Dear colleague,

The rotation moves of a Monte Carlo run have to sample the orientations of a thermal ensemble. This requirement fixes both the meaning of a uniformly random orientation and the condition that the acceptance rule must meet. I derive the two here, and then work out what a wrong rule does to the orientational order in a model of solid nitrogen.

My premises are these. The molecules are rigid and obey classical statistical mechanics at temperature T, and k is Boltzmann's constant. The potential energy U depends on positions and orientations and is independent of the momenta. The kinetic energy is a sum of one translational and one rotational term per molecule, so I can treat one molecule and hold the coordinates of the others fixed. To begin with, the molecule is nonlinear, with positive principal moments of inertia J₁, J₂, J₃; the linear case follows further down.

An orientation is the rotation R that carries the laboratory axes into the principal axes of the body. Rotations are active and right-handed, and the Euler angles are defined by

R = Rz(φ) Ry(θ) Rz(ψ),   (1)

where Rz and Ry are rotations about the laboratory z and y axes. The angles φ and ψ lie in [0, 2π), and θ lies in [0, π]. The third body axis then has polar angle θ and azimuth φ. Each orientation occurs once in these ranges, apart from those with θ = 0 or π, which form a set of zero volume.

Let me first obtain the weight of an orientation from mechanics. The angular velocity Ω in the body frame is defined by R⁻¹(dR/dt)v = Ω × v for every vector v. Differentiating the three factors of (1) in turn gives

Ω₁ = −sin θ cos ψ (dφ/dt) + sin ψ (dθ/dt),
Ω₂ = sin θ sin ψ (dφ/dt) + cos ψ (dθ/dt),
Ω₃ = cos θ (dφ/dt) + dψ/dt.   (2)

Write this as Ω = B dx/dt, with x = (φ, θ, ψ). The last column of the matrix B is (0, 0, 1), and expansion along it gives det B = −sin θ (cos²ψ + sin²ψ) = −sin θ.

The body components of the angular momentum are Lᵢ = JᵢΩᵢ, and the rotational kinetic energy K is the sum of the three terms Lᵢ²/(2Jᵢ). By the chain rule, the momenta conjugate to the angles, which are the derivatives of K with respect to the components of dx/dt, are p = BᵀL. At fixed angles, therefore, d³p = |det B| d³L = sin θ d³L. The canonical probability is proportional to exp[−(K + U)/kT] d³x d³p, and the momentum integral becomes a product of three Gaussian integrals:

∫ exp(−K/kT) d³p = (2πkT)^(3/2) √(J₁J₂J₃) sin θ.   (3)

The factor in front of sin θ is independent of orientation and cancels on normalisation. The integral of sin θ over the three angles is 2π × 2 × 2π = 8π². The probability of an orientation is thus proportional to exp(−U/kT) dμ, with the normalised measure

dμ = sin θ dφ dθ dψ/(8π²).   (4)

You might suspect from the factor sin θ that (4) favours some directions in the laboratory. To show that it favours none, I rewrite it with quaternions. A quaternion is a four-component object q = (q₀, b), with a scalar part q₀ and a vector part b = (q₁, q₂, q₃). Its conjugate is q* = (q₀, −b), and its squared length is |q|² = q₀² + b·b. The associative product of r = (r₀, a) and q is

rq = (r₀q₀ − a·b, r₀b + q₀a + a × b).   (5)

In the squared length of (5) the terms ±2r₀q₀ a·b cancel, and (a·b)² + |a × b|² = |a|²|b|². What remains is |rq|² = |r|²|q|².

The quaternions of unit length form the 3-sphere in four dimensions. Each can be written with a unit vector n and an angle w between 0 and 2π as

q = (cos(w/2), n sin(w/2)).   (6)

Applying (5) twice and using the double-angle formulas gives q(0, v)q* = (0, v′), where

v′ = v cos w + (n × v) sin w + n (n·v)(1 − cos w).

This is Rodrigues' formula for a rotation by w about n. By Euler's rotation theorem every rotation has this form. Replacing (w, n) by (2π − w, −n) leaves the rotation unchanged and turns q into −q, so each rotation corresponds to one pair of opposite points ±q. Since (rq)* = q*r*, products of quaternions correspond to products of rotations, and q* corresponds to the inverse rotation.

Now multiply the quaternions of the three factors in (1). With the abbreviations σ = (φ + ψ)/2 and δ = (ψ − φ)/2, the product has the components

q₀ = cos(θ/2) cos σ,   q₁ = sin(θ/2) sin δ,
q₂ = sin(θ/2) cos δ,   q₃ = cos(θ/2) sin σ.   (7)

The pair (q₀, q₃) is a point in a plane with polar radius cos(θ/2) and polar angle σ. The pair (q₂, q₁) is a point in a second plane with radius sin(θ/2) and angle δ. Adding the line elements of the two planes gives the squared distance between neighbouring quaternions:

ds² = dθ²/4 + cos²(θ/2) dσ² + sin²(θ/2) dδ²
    = (dφ² + dθ² + dψ² + 2 cos θ dφ dψ)/4.

The determinant of this metric is (1/4)³(1 − cos²θ). Its square root gives the three-dimensional area element of the sphere,

dΣ = (1/8) sin θ dφ dθ dψ.   (8)

The ranges of the Euler angles pick one point from each pair ±q and cover the area π². The opposite points cover an equal area, which makes 2π² for the whole sphere. If q is uniform on the sphere, a small cell of orientations is reached through two opposite patches and has the probability 2 dΣ/(2π²) = dΣ/π². By (8) this equals dμ. Orientations distributed according to (4) are therefore the same thing as unit quaternions uniform on the 3-sphere.

Invariance follows at once. Multiplication by a fixed unit quaternion, from the left or from the right, is a linear map of four-dimensional space that preserves lengths. It is therefore orthogonal and preserves areas on the sphere. Hence μ is unchanged under R → QR and under R → RQ for any fixed rotation Q, that is, under a new choice of laboratory axes or of body axes.

No other probability measure has this property. Suppose that ν is a probability measure unchanged under R → QR, and let f be a continuous function of orientation. Consider the double integral of f(QR) over dμ(Q) dν(R). Integrating over R first gives ∫ f dν, by the invariance of ν. Integrating over Q first gives ∫ f dμ, by the invariance of μ under multiplication from the right. Since f is bounded, Fubini's theorem makes the two results equal, and since f is arbitrary, ν = μ.

This also gives you a way to draw a uniform orientation. Take four independent Gaussian numbers of zero mean and unit variance as the components of a quaternion, and divide by its length. Their joint density is a function of that length, so the normalised quaternion is uniform on the sphere.

Next I express the same measure through the axis and angle of (6). From each pair ±q choose the member with q₀ ≥ 0, so that w lies in [0, π]. Because n·dn = 0, the line element is

ds² = dw²/4 + sin²(w/2) |dn|².

The area element is then dΣ = (1/2) sin²(w/2) dw d²n, where d²n is the element of solid angle of the axis. Dividing by π² and using 2 sin²(w/2) = 1 − cos w, I find

dμ = [(1 − cos w)/π] dw × d²n/(4π).   (9)

The axis is uniform over all directions. The rotation angle is independent of it and has the density (1 − cos w)/π on [0, π]. A uniform axis combined with a uniform angle consequently does not produce a uniform orientation.

You can confirm (9) directly from the Euler angles. Under (4), cos θ is uniform on [−1, 1], so cos²(θ/2) is uniform on [0, 1]. Independently, φ + ψ is uniform modulo 2π, so cos²σ is distributed as if σ were uniform on [0, π/2]. By (6) and (7), the rotation angle is below a value W when cos²(θ/2) cos²σ > cos²(W/2), which requires σ < W/2. The probability of this event is

(2/π) ∫ [1 − cos²(W/2)/cos²σ] dσ = (W − sin W)/π,   (10)

with the integral running from 0 to W/2. Its derivative with respect to W is the density in (9).

I come now to the moves. Let ρ(x) be the density to be sampled, and t(x → x′) the density for proposing x′ from x, both taken relative to the same volume element. The Metropolis–Hastings rule accepts the proposal with the probability

A(x → x′) = min{1, ρ(x′) t(x′ → x)/[ρ(x) t(x → x′)]}.   (11)

After a rejection the old state is counted again. The probability flow from x to x′ is ρtA, which by (11) is the smaller of ρ(x) t(x → x′) and ρ(x′) t(x′ → x). This expression is symmetric in the two states, so detailed balance holds. Integrating over x′ shows that the flow out of x equals the flow into it, and ρ is stationary.

Suppose that you add to each Euler angle an independent increment, uniform on an interval symmetric about zero. Take φ and ψ modulo 2π, and reject a proposal whose θ falls outside (0, π). Relative to dφ dθ dψ the proposal density is then symmetric and cancels from (11). Relative to that same element, (4) makes ρ proportional to sin θ exp(−U/kT). With ΔU = U_new − U_old, the rule becomes

A = min{1, (sin θ_new/sin θ_old) exp(−ΔU/kT)}.   (12)

The ratio of sines stands inside the minimum, together with the Boltzmann factor. If U is bounded, any region of orientations can be reached in a finite number of steps. The ergodic theorem for Markov chains then makes the averages along the run converge to the averages over ρ. A rotation changes neither the volume nor the number of molecules, so factors containing a pressure or a chemical potential cancel from (11). Rule (12) thus holds for rotation moves in the isobaric and grand canonical ensembles as well.

If you leave out the ratio of sines, the same argument shows that the run converges to a density proportional to exp(−U/kT) relative to dφ dθ dψ. Relative to dμ this is the Boltzmann distribution of the potential

U_false = U + kT ln(sin θ).   (13)

The added term falls without bound towards θ = 0 and π, so it draws the body axis towards the laboratory z axis. It does not contain the step size, and neither shorter steps nor a longer run removes it.

Two other moves need no extra factor. The first takes symmetric steps in u = cos θ instead of θ and rejects values outside [−1, 1]. Since |du| = sin θ dθ, the measure μ has a constant density in (φ, u, ψ), and (11) reduces to min{1, exp(−ΔU/kT)}.

The second sets R′ = QR, where the random rotation Q has a density g(Q) relative to μ that satisfies g(Q) = g(Q⁻¹). By the invariance of μ, the proposal density relative to μ is g(R′R⁻¹), and that of the reverse move is g(RR′⁻¹). The two arguments are inverses of each other, so the densities cancel and the rule is again min{1, exp(−ΔU/kT)}. A uniform axis with an angle drawn uniformly up to some maximum meets the condition, because the inverse rotation has the same angle and the opposite axis. The angle of a step therefore need not follow the density in (9).

For a linear molecule with moment of inertia J, the orientation is the direction (θ, φ) of its axis, and the kinetic energy is

K = p_θ²/(2J) + p_φ²/(2J sin²θ).

The two Gaussian momentum integrals give 2πJkT sin θ, so the normalised measure is

dμ_axis = sin θ dθ dφ/(4π).   (14)

This is also the integral of (4) over ψ. Rule (12) therefore holds unchanged, and you may equally keep a full rotation for such a molecule, with U independent of ψ.

Here is the numerical illustration. As a model of one N₂ molecule in the plastic β solid, I assume a classical linear rotor with its centre fixed on a lattice site. I replace its neighbours by an assumed static field with axial symmetry about z,

U = −ε P₂(cos θ),   P₂(u) = (3u² − 1)/2.   (15)

This energy is unchanged when the two atoms are exchanged, θ → π − θ. I take T = 50 K and an assumed field strength ε/k = 25 K, so the numbers below belong to this model. Up to a constant, the Boltzmann factor is exp(λ cos²θ), with λ = 3ε/(2kT) = 0.750.

Consider a single proposal from θ = 20° to θ = 15°. It lowers the energy, and its Boltzmann factor is 1.038, so a rule without the sines would accept it with certainty. The ratio of sines is 0.757, and (12) accepts it with the probability 0.786.

To see the accumulated effect, take the order parameter S = ⟨P₂(cos θ)⟩. Let Z be the integral of exp(λu²) over u from 0 to 1. Integration by parts gives (e^λ − Z)/(2λ) for the integral of u² exp(λu²) over the same range. The weight is even in u, so with the measure (14)

S = [3/(4λ)] (e^λ/Z − 1) − 1/2.   (16)

Without the ratio of sines, the weight is exp(λ cos²θ) dθ, which is proportional to exp[(λ/2) cos 2θ] dθ. I write P₂(cos θ) = 1/4 + (3/4) cos 2θ and use the modified Bessel functions Iₘ(z), defined as 1/π times the integral of exp(z cos χ) cos(mχ) over χ from 0 to π. The substitution χ = 2θ gives

S_false = 1/4 + (3/4) I₁(λ/2)/I₀(λ/2).   (17)

For vanishing field the mean of cos²θ is 1/3 with the correct weight and 1/2 with the false one. Thus S = 0 but S_false = 1/4: the faulty run reports order for a free rotor.

At the assumed field, Z = 1.318, and (16) gives S = 0.106, whereas (17) gives S_false = 0.388. The derivative dS/dλ is 3/2 times the variance of u² and is positive, so a value of S determines a single field strength. If you interpreted the faulty result through the correct relation (16), you would infer ε/k = 87.5 K, which is 3.5 times the 25 K that the model contains.

The faulty order parameter (17) starts from 1/4 instead of zero and stays above the correct one (16) over the whole range of field strengths plotted, at T = 50 K. The vertical line marks the assumed field, and the horizontal line the faulty result there, S_false = 0.388. If you follow the horizontal line to the right, you meet the correct curve only at ε/k = 87.5 K.

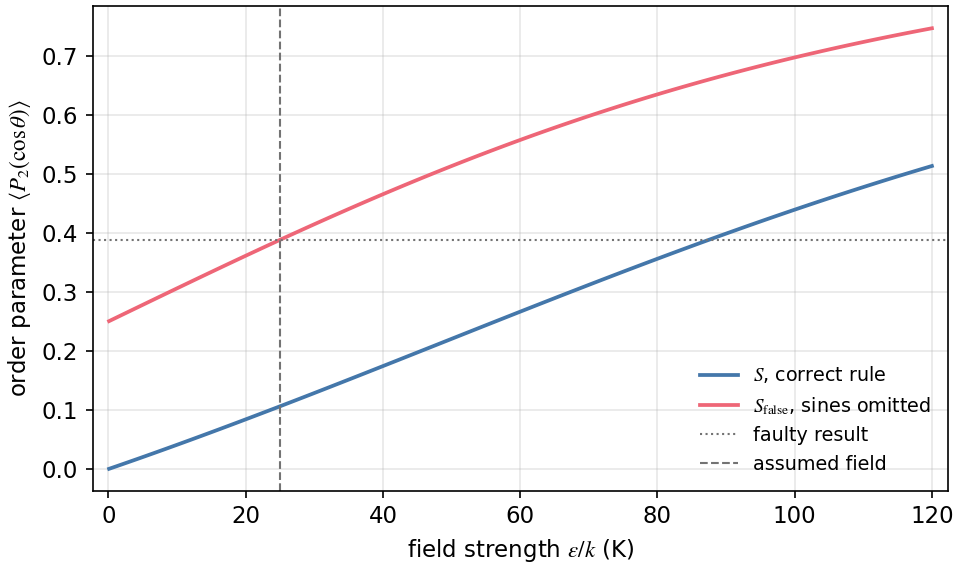

